# Loading-rate law of the brittle-ductile transition in silicon

## Statement

A crack in a crystal is loaded at a constant rate $\dot K=dK/dt$ and a constant temperature $T$. Let fracture be prevented if a dislocation leaving the crack tip has travelled a fixed distance $d$ before the stress intensity factor $K$ reaches its critical value $K_c$. Let the dislocation speed be

$$v=v_0\left(\frac{\tau}{\tau_0}\right)^m e^{-U/kT},$$

where $\tau$ is the resolved shear stress, $U$ the glide activation energy and $k$ the Boltzmann constant. The transition temperature $T_c$ then obeys

$$\dot K=A\,e^{-U/kT_c},\qquad \ln\frac{\dot K}{\dot K_{\rm ref}}=\ln\frac{A}{\dot K_{\rm ref}}-\frac{U}{kT_c},$$

with the prefactor

$$A=\frac{m+2}{2(m+1)}\,\frac{K_c}{d}\,v_0\left(\frac{\tau_d}{\tau_0}\right)^m,\qquad \tau_d=\frac{\beta K_c}{\sqrt{2\pi d}}.$$

Here $\dot K_{\rm ref}$ is any fixed reference rate and $\beta$ a positive geometry factor. If $A$ does not depend on temperature, a plot of $\ln(\dot K/\dot K_{\rm ref})$ against $1/T_c$ is a straight line of slope $-U/k$.

## Premises and conventions

- $K$ is the applied stress intensity factor. It rises from zero as $K=\dot K t$.
- The dislocation starts at the tip, $r=0$, at $t=0$. Its distance $r$ is measured along the slip plane.
- The driving stress is the crack-tip field, $\tau=\beta K/\sqrt{2\pi r}$, counted positive when it drives the dislocation away from the tip. Image stresses and the stresses of other dislocations are left out of $\tau$.
- Shielding sets in when the dislocation reaches $r=d$. The transition is the case in which this happens exactly at $K=K_c$.
- The quantities $v_0$, $\tau_0$, $m$, $U$, $\beta$, $d$ and $K_c$ are independent of temperature and loading rate, unless a change is stated. All but $m$ are positive, and $m\ge 0$.

The intrinsic condition enters as one set $v_0$, $m$, $U$ without dependence on dopant concentration.

## Proof

Inserting the crack-tip stress into the speed law gives

$$\frac{dr}{dt}=G\,K^m r^{-m/2},\qquad G=v_0\left(\frac{\beta}{\tau_0\sqrt{2\pi}}\right)^m e^{-U/kT}.$$

Since $dt=dK/\dot K$, the variables separate:

$$r^{m/2}\,dr=\frac{G}{\dot K}\,K^m\,dK.$$

Integration from the common start $r=0$, $K=0$ yields

$$\frac{2}{m+2}\,r^{(m+2)/2}=\frac{G}{\dot K}\,\frac{K^{m+1}}{m+1}.$$

At the transition $r=d$ and $K=K_c$. Solving for the loading rate,

$$\dot K=\frac{m+2}{2(m+1)}\,\frac{G\,K_c^{m+1}}{d^{\,1+m/2}}.$$

Writing $K_c^{m+1}d^{-1-m/2}=(K_c/d)\,(K_c/\sqrt d)^m$ and inserting $G$ turns this into $\dot K=A\,e^{-U/kT_c}$. The logarithm is the stated line.

It remains to show which side is ductile. At a general temperature the dislocation reaches $d$ when the stress intensity factor equals

$$K_a=K_c\left(\frac{\dot K}{A\,e^{-U/kT}}\right)^{1/(m+1)}.$$

The denominator grows with $T$, so $K_a$ falls with $T$. For $T>T_c$ one has $K_a<K_c$, and shielding comes in time. For $T<T_c$ one has $K_a>K_c$, and the crack reaches $K_c$ first. A positive, finite $T_c$ requires $\dot K<A$. This completes the proof.

## Reference state

The following numbers describe a model of intrinsic silicon, and the temperatures derived from them belong to the model. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| Activation energy $U$ | 2.2 eV |
| Stress exponent $m$ | 1.2 |
| Speed prefactor $v_0$ | 10⁵ m/s |
| Reference stress $\tau_0$ | 10 MPa |
| Geometry factor $\beta$ | 0.4 |
| Critical value $K_c$ | 1 MPa m$^{1/2}$ |
| Glide distance $d$ | 10 µm |

The loading rate is set to 1 kPa m$^{1/2}$/s. The stress at distance $d$ and at $K=K_c$ is then $\tau_d=$ 50.5 MPa. Solving the law for temperature,

$$T_c=\frac{U}{k\ln(A/\dot K)},$$

gives $T_c=$ 809.0 K. The slope of the line has the magnitude $U/k=$ 2.553 × 10⁴ K.

## Question of response

Starting from the reference state, one condition is changed at a time:

1. The loading rate is multiplied by 10.
2. The glide distance $d$ is multiplied by 2.
3. The critical value $K_c$ is multiplied by 1.2.
4. The dislocation stays at the tip until $K$ reaches $K_0=$ 0.5 $K_c$.
5. The activation energy is lowered to 2.0 eV.
6. $K_c$ keeps its value at the reference $T_c$ but falls with temperature, with $d\ln K_c/dT=-\lambda$ and $\lambda=$ 10⁻⁴ K$^{-1}$.

In which direction does $T_c$ move, and by how much? Which changes alter the activation energy read from the slope?

## Answer by reasoning

**1. Faster loading: $T_c$ rises.** The time available before $K_c$ is $K_c/\dot K$, so it shrinks. The dislocation must move faster over the same range of $K$, and with all other parameters fixed this requires a higher temperature. The slope stays the same, because the state moves along one line.

**2. Longer glide distance: $T_c$ rises.** The path is longer, and the stress on its outer part is lower. Together these effects divide $A$ by the factor of distance raised to the power $1+m/2$. The result is the same as for loading faster by that power. The line shifts downward without a change of slope.

**3. Higher critical value: $T_c$ falls.** The ramp lasts longer, which contributes one power of $K_c$. It also reaches higher stress, which contributes $m$ further powers. Thus $A\propto K_c^{m+1}$, and a lower temperature suffices. The line shifts upward without a change of slope.

**4. Delayed start: $T_c$ rises.** Part of the ramp is lost. The integral of $K^m$ now runs from $K_0$ to $K_c$, so $A$ is multiplied by

$$1-\left(\frac{K_0}{K_c}\right)^{m+1}.$$

For $m>0$ the lost share of the integral is smaller than the lost share of the time, since $(K_0/K_c)^{m+1}<K_0/K_c$. With a fixed ratio $K_0/K_c$ the slope is unchanged.

**5. Lower activation energy: $T_c$ falls.** At fixed $\dot K$ and $A$ the ratio $U/kT_c$ is fixed. Hence $T_c$ is proportional to $U$, and both fall by the same fraction. The line also becomes less steep.

**6. Critical value falling with temperature: $T_c$ stays, the slope changes.** At the reference rate the old $T_c$ still satisfies the law, because $K_c$ has its old value there. At a higher rate the transition moves to a higher temperature, where $K_c$ is smaller and the dislocation has less time and less stress. This adds to the rise of $T_c$. The same change of $\ln\dot K$ then spans a larger interval of $1/T_c$, so the apparent activation energy lies below $U$.

## Answer by calculation

### Common formula for changes 1 to 4

Let $X$ be the factor by which $\dot K/A$ changes. Since $\ln(A/\dot K)=U/kT_c$ before the change, the new temperature $T_c'$ satisfies

$$\frac{1}{T_c'}=\frac{1}{T_c}-\frac{k}{U}\ln X.$$

With $\varepsilon=kT_c/U$ and $\theta=kT_c^2/U$, the shift is

$$T_c'-T_c=\frac{\theta\ln X}{1-\varepsilon\ln X},\qquad \varepsilon\ln X<1.$$

To first order in $\ln X$ it is $\theta\ln X$. The reference state has $\theta=$ 25.6 K, which is the first-order rise for each factor $e$ in the loading rate. The difference between the full and the first-order shift is

$$\frac{T_c\,\varepsilon^2(\ln X)^2}{1-\varepsilon\ln X}.$$

It is positive for $X\ne1$. The first-order value therefore underestimates a rise and overestimates the size of a fall.

The factors follow from the reasoning above. Write $f$ for the multiplier of the changed quantity:

- loading rate: $X=f$
- glide distance: $X=f^{\,1+m/2}$
- critical value: $X=f^{-(m+1)}$
- delayed start: $X=\left[1-(K_0/K_c)^{m+1}\right]^{-1}$

| Change | $X$ | First-order shift (K) | Full shift (K) | New $T_c$ (K) |
|---|---|---|---|---|
| 1. Loading rate × 10 | 10 | 59.0 | 63.7 | 872.7 |
| 2. Distance × 2 | 3.03 | 28.4 | 29.5 | 838.5 |
| 3. Critical value × 1.2 | 0.670 | -10.3 | -10.2 | 798.8 |
| 4. Start at 0.5 $K_c$ | 1.28 | 6.3 | 6.3 | 815.3 |

The signs agree with the reasoning. The change of distance acts like a rate increase by the factor 3.03. This is less than the factor in change 1, so its temperature rise is smaller.

### Change 5: activation energy

The ratio $U/T_c$ is fixed, so

$$T_c'=T_c\,\frac{U'}{U}.$$

For $U'=$ 2.0 eV this gives 735.5 K, a shift of -73.5 K. The magnitude of the slope falls to $U'/k=$ 2.321 × 10⁴ K.

### Change 6: temperature-dependent critical value

The apparent activation energy is defined by the local slope,

$$U_{\rm app}=-k\,\frac{d\ln(\dot K/\dot K_{\rm ref})}{d(1/T_c)}.$$

Now $\ln A$ contains $(m+1)\ln K_c(T_c)$. Because $dT/d(1/T)=-T^2$, its derivative with respect to $1/T_c$ is $(m+1)\lambda T_c^2$. Therefore

$$U_{\rm app}=U-(m+1)\,k\,T_c^2\,\lambda.$$

At the reference $T_c$ this gives $U_{\rm app}=$ 2.188 eV, which is 12.4 meV below $U$.

### Reading the energy from two transitions

For two rates $\dot K_1$ and $\dot K_2$ with transition temperatures $T_1$ and $T_2$, subtraction of the two logarithmic laws removes a temperature-independent $A$:

$$U=\frac{k\ln(\dot K_2/\dot K_1)}{1/T_1-1/T_2}.$$

The reference state and change 1 return $U=$ 2.20 eV. The values of $v_0$, $\tau_0$, $\beta$, $d$ and $K_c$ are not needed for this step. They fix the position of the line, while $U$ fixes its slope.

Compared with the line of the reference state, the line for a glide distance multiplied by 2 lies lower and that for a critical value multiplied by 1.2 lies higher, both parallel to it, whereas an activation energy of 2.0 eV makes the line less steep. The plot shows $\ln(\dot K/\dot K_{\rm ref})$ against the inverse transition temperature, with $\dot K_{\rm ref}=$ 1 kPa m$^{1/2}$/s and all other parameters held at their reference values. Each crossing with the horizontal line marks the transition at the reference rate.

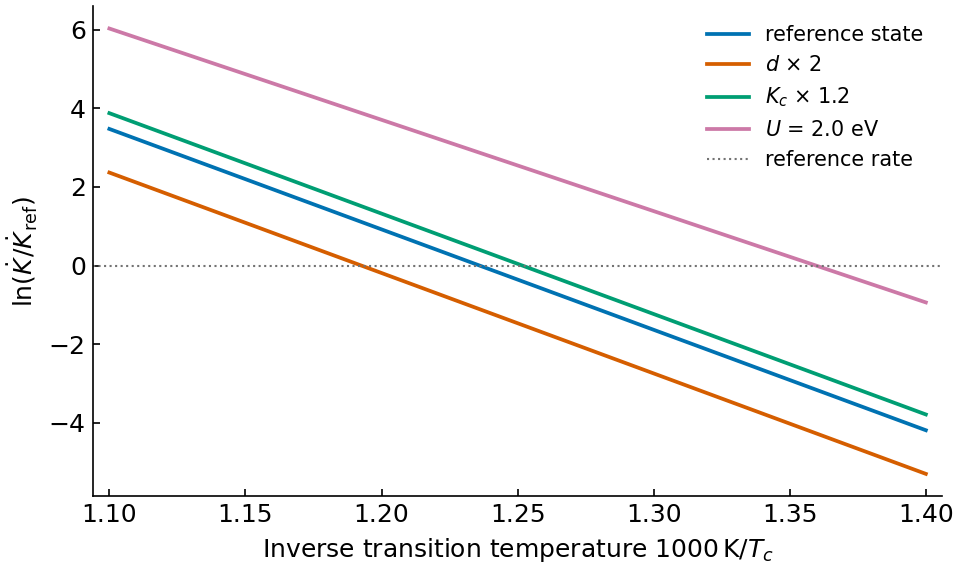

